A molecular dynamics run at constant energy is only as good as its bookkeeping. If the integrator itself removes energy, a stiff bond slowly goes cold, and any temperature or spectrum taken late in the run belongs to a different system. How much this matters depends on two choices made before the run begins: the time step and the length. The map below is calculated for a harmonic vibration at 100 THz, roughly an O–H stretch. It compares classical fourth-order Runge–Kutta (RK4) with velocity Verlet, which takes steps a quarter as long so that both use the same number of force evaluations.

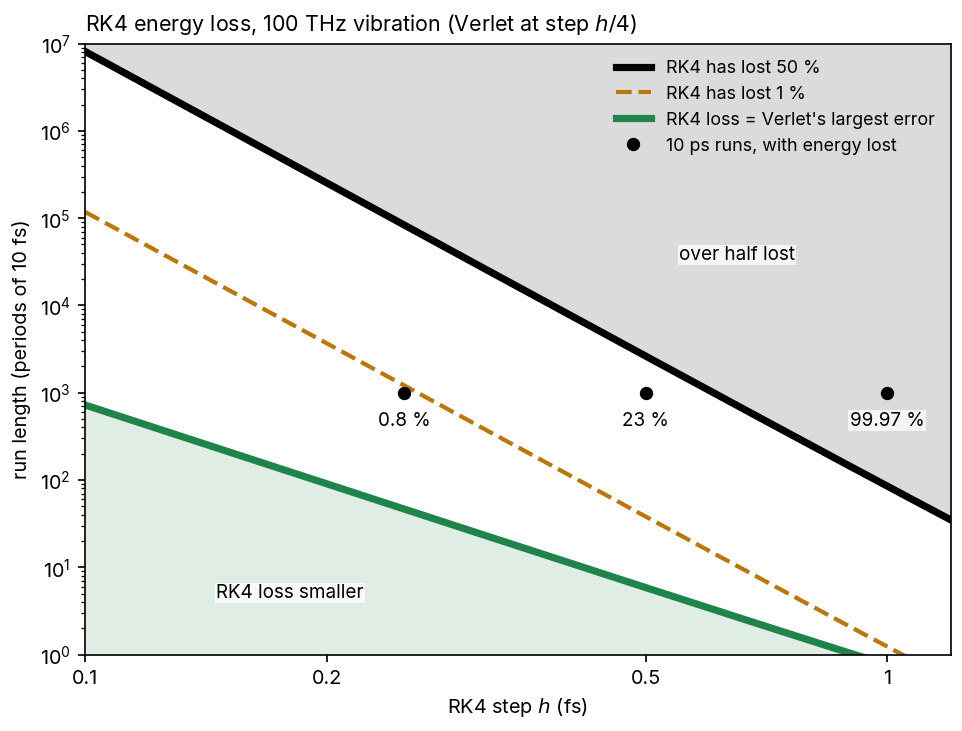

Start with the three dots, all runs of 10 ps. Between neighbours the step only doubles, yet the loss goes from tolerable to ruinous. The black line shows why: it falls by five powers of ten while the step grows by one, so the loss rate scales as $h^5$.

That steepness also works in your favour. Find where the dashed line meets $10^3$ periods, then follow it up to $10^5$, which is a nanosecond. The run has become 100 times longer, but the step has shrunk only by $100^{1/5} \approx 2.5$. Holding the loss at 1 % therefore costs about 250 times as many force evaluations, where a fixed step would have cost 100 times as many.

What would Verlet have done for the same money? Its energy error oscillates within a fixed bound, and the figure lets you read that bound. While RK4's loss is small, it grows in proportion to time. The vertical distance from the green line up to the dashed one is then the ratio of 1 % to Verlet's largest error. At 0.5 fs the lines stand near 6 and 40 periods, a factor of 6 or 7, so Verlet's error is about 0.15 %. The middle dot gives RK4's loss after 10 ps at the same cost: some 150 times more. At the left edge the gap exceeds two powers of ten, which puts Verlet's error below 0.01 %.

The green region is where RK4's loss is the smaller of the two. At 0.5 fs that means a handful of vibrations; at 0.1 fs, several hundred.

Frequency sets the remaining scale. At a fixed step, the loss rate goes as the sixth power of the frequency, so a 50 THz mode drains 64 times more slowly than the one drawn. In a harmonic molecule the soft modes can look perfectly healthy while the stiffest one dies, and the total energy may barely show it. Real bonds are anharmonic, which makes the map a guide to choosing a step rather than a guarantee. Enter it with the highest frequency you have, and monitor the energy over the whole run.